# When to stop an iteration

Carriers enter a one-dimensional channel from the left and scatter, on average, once per distance $l$. Each event sends them left or right with equal probability, and both ends absorb whatever reaches them. The steady density $n(x)$ can be found by repetition: start from an empty channel, compute where the injected and scattered carriers fly, and feed the resulting density back in as the source of scattered carriers. Round 1 contains only carriers that have not yet scattered, and every further round admits one more scattering event.

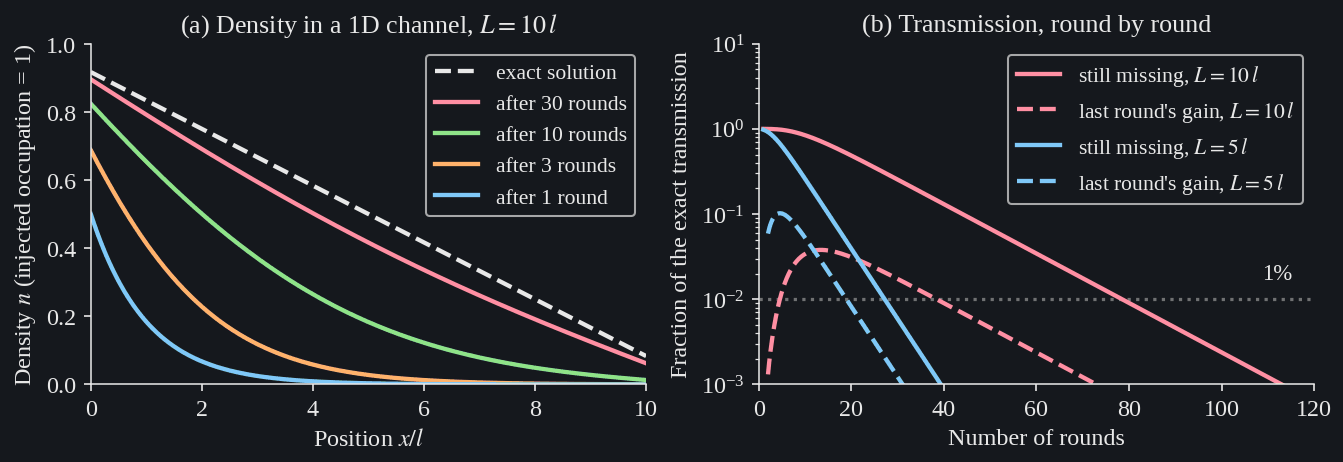

In panel (a) the density fills in from the left. The transmission is twice the density at the right end, so it arrives late: compare the two ends of the green curve with the white dashed line.

A program normally doesn't know the exact answer. It sees only how much the last round added, and stops when this gain falls below a tolerance. Panel (b) shows what such a test delivers. Find where the falling part of the pink dashed curve meets the 1% line, then go straight up to the solid pink curve. That height is the error left in the transmission.

The slope explains it. Beyond the hump, both pink curves fall tenfold in about 35 rounds, so each gain is $q = 10^{-1/35} \approx 0.936$ times the one before. The gains still to come form a geometric series:

$$\frac{\text{still missing}}{\text{last gain}} = q + q^2 + \dots = \frac{q}{1-q} \approx 15.$$

For the shorter channel, a tenfold fall takes about 12 rounds, and the same formula gives a factor of about 5. Carriers in a longer channel typically scatter more often before they escape, so $q$ lies closer to 1 and the same tolerance buys less accuracy.

The tolerance should therefore be set through $q$, which the program can measure as the ratio of two successive gains once that ratio has settled. For a 1% error in the longer channel, the last gain must fall to about $1\%/15 \approx 0.07\%$ of the transmission.